Load-balance limit of synchronous parallel kinetic Monte Carlo: the two-domain model

Synchronous parallel kinetic Monte Carlo gives every domain the same clock. Domain k has total event rate R_k. Let R_max be the largest of the P rates. Each domain receives a null event, which changes nothing, with rate R_max − R_k. All padded domains then have rate R_max, and all take one event slot per cycle. A slot in domain k holds a real event with probability R_k/R_max. For fixed rates the useful fraction of slots is therefore

η = (R_1 + … + R_P)/(P R_max) = mean(R)/max(R).

Two domains are the smallest case with a loss, because for P = 1 the mean equals the maximum. This case can be solved in closed form.

1. The model

Consider a model of adatom hopping in silicon epitaxy with these premises:

• Each adatom hops within its own domain at the same total rate Γ, independently of the others. A domain with N_k adatoms has R_k = Γ N_k.
• The counts N_k are independent Poisson numbers of mean n. They stay fixed during an interval of physical time τ and are drawn afresh for the next interval. All intervals have the same τ.

A hand example: with 3 adatoms in one domain and 1 in the other, η = (3 + 1)/(2 × 3) = 2/3. The first domain hops in every cycle, the second in one cycle out of three on average.

Now pool many intervals. The waiting time between cycles is exponential with mean 1/R_max, so an interval contains on average R_max τ cycles, hence P R_max τ slots. It contains on average (R_1 + … + R_P) τ real hops. Writing E for the average over the counts and M for the largest count, the pooled useful fraction is

η = E[real hops]/E[slots] = P n Γ τ/(P E[M] Γ τ) = n/E[M].

Both Γ and τ cancel. What remains is the mean of the largest count.

2. Closed solution for two domains

The larger of two numbers is half their sum plus half their distance:

M = (N_1 + N_2)/2 + |N_1 − N_2|/2.

The first term has mean n. For the second, the probability that N_1 − N_2 = d, with d ≥ 0, is

p(d) = e^(−2n) Σ_{j≥0} n^(2j+d)/(j! (j+d)!) = e^(−2n) I_d(2n),

where I_d is the modified Bessel function of the first kind. Negative differences have the same probabilities as positive ones, so

E|N_1 − N_2| = 2 e^(−2n) Σ_{d≥1} d I_d(2n).

The recurrence d I_d(2n) = n [I_{d−1}(2n) − I_{d+1}(2n)] makes the sum telescope to n [I_0(2n) + I_1(2n)]. Hence

E[M] = n (1 + g), with g = e^(−2n) [I_0(2n) + I_1(2n)],

η = 1/(1 + g) for P = 2.

Two limits show how this works. As n → 0, g → 1 and η → 1/2: nearly every interval with any hops has a single adatom, and the other domain idles. For large n, each Bessel function approaches e^(2n)/√(4πn), so g → 1/√(πn). The loss then falls as the inverse square root of the mean count.

In numbers:

n = 1: η = 0.656
n = 200: g = 0.0399, η = 0.962

3. The general statement

For many domains, define

a = √(2 ln P/n).

The general statement is

η ≈ 1/(1 + a), for P → ∞ and n/ln P → ∞.

More precisely, (1/η − 1)/a → 1 in this joint limit. The proof bounds E[M] from both sides.

Upper side. For any s > 0, Jensen's inequality and the fact that a maximum of positive terms is at most their sum give

e^(s E[M]) ≤ E[e^(sM)] ≤ P E[e^(sN)] = P exp[n(e^s − 1)].

Take the logarithm, divide by s, and set s = a. Since ln P = n a²/2,

E[M]/n ≤ B(a), with B(a) = a/2 + (e^a − 1)/a = 1 + a + a²/6 + …

This yields a guaranteed useful fraction, η ≥ 1/B(a), for every P ≥ 2 and n > 0.

Lower side. Put h(y) = (1 + y) ln(1 + y) − y, which approaches y²/2 for small y. By Stirling's formula, the Poisson probability of the count m = n(1 + y) is close to exp[−n h(y)]/√(2πm). About √n integers lie between n + x and n + x + √n. Adding their probabilities cancels the factor 1/√n, so for √n ≪ x ≪ n the probability Q of a count of at least n + x obeys

Q ≥ exp[−(x²/2n)(1 + o(1))],

where o(1) tends to zero in the limit.

Choose x = (1 − ε)√(2n ln P) with a small fixed ε > 0. Then PQ → ∞. The chance that no domain reaches n + x is (1 − Q)^P ≤ e^(−PQ) → 0. Intervals in which M falls below n lower the average of M − n by at most E|N_1 − n| ≤ √n, which is small compared with x. Thus E[M] − n is at least (1 − ε)√(2n ln P) to leading order. Since ε is arbitrary, the two sides meet at n a.

4. Comparing the small model with the general statement

For two domains and large n, the exact excess is 1/η − 1 = g → 1/√(πn). Inserting P = 2 into the general expression gives a = √(2 ln 2/n). Both scale as 1/√n, but their ratio tends to

g/a → 1/√(2π ln 2) = 0.479.

The two-domain model thus reproduces the dependence on n exactly to leading order. Its coefficient differs because P = 2 does not meet the premise of large P.

To follow the change with P, use the exact mean of the largest count:

E[M] = Σ_{m≥0} [1 − F(m)^P], with F(m) = Σ_{j=0}^{m} e^(−n) n^j/j!.

Here F(m)^P is the probability that all P counts are at most m. At n = 200 the results are:

P = 2
  exact η: 0.962
  1/(1 + a): 0.923
  exact excess divided by a: 0.479

P = 32
  exact η: 0.870
  1/(1 + a): 0.843
  exact excess divided by a: 0.802

P = 1024
  exact η: 0.808
  1/(1 + a): 0.792
  exact excess divided by a: 0.902

The last ratio rises with P in these three cases and stays below 1. In each case the general expression gives a lower useful fraction than the exact sum.

The useful fraction η is plotted against the number of domains P for a fixed mean count n = 200, once from the exact sum and once from 1/(1 + a). Both curves fall as P grows, and the general expression stays below the exact result throughout. The gap between them is smaller at P = 1024 than at P = 2.

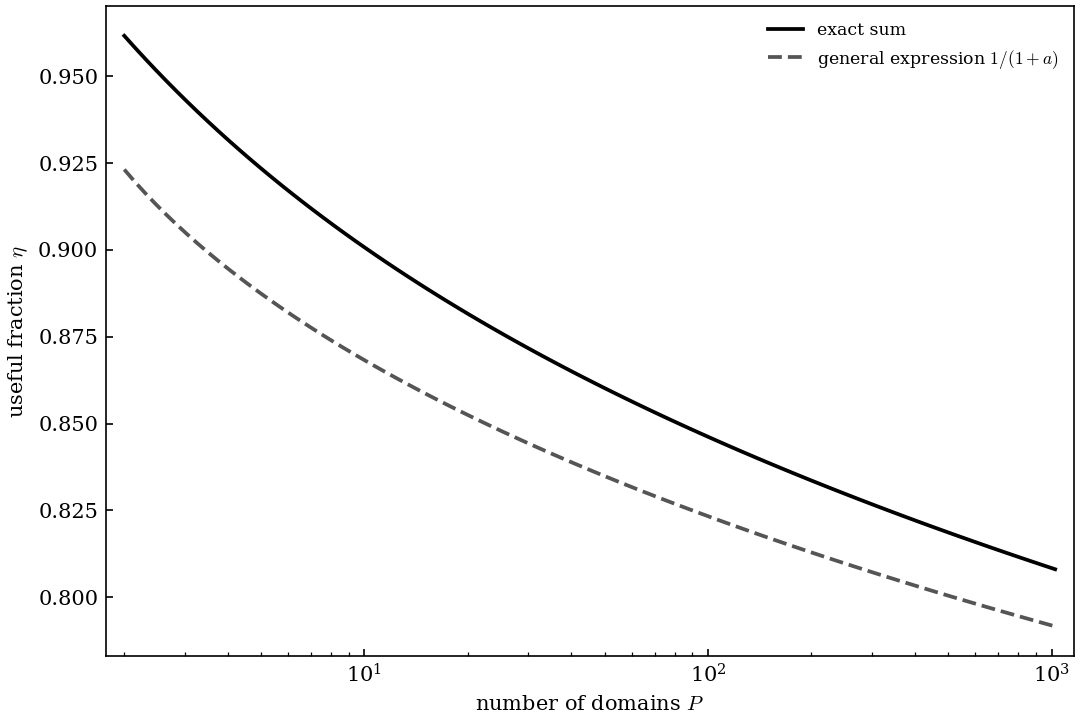

5. Reading the result for a large run

With 1024 domains and a mean of 200 adatoms in each, the largest count averages 248. Of the 1024 slots in a cycle, 827 on average contain a real hop and the rest are null events. The guaranteed fraction from section 3 is 1/B(a) = 0.784.

The same bound can size the domains. Suppose the target is η ≥ 0.9 at unchanged P. Solve B(a) = 1/η for a, then use n = 2 ln P/a². This gives a = 0.109 and n = 1165. Because B increases with a, and a decreases with n, every larger mean count also meets the target within this model.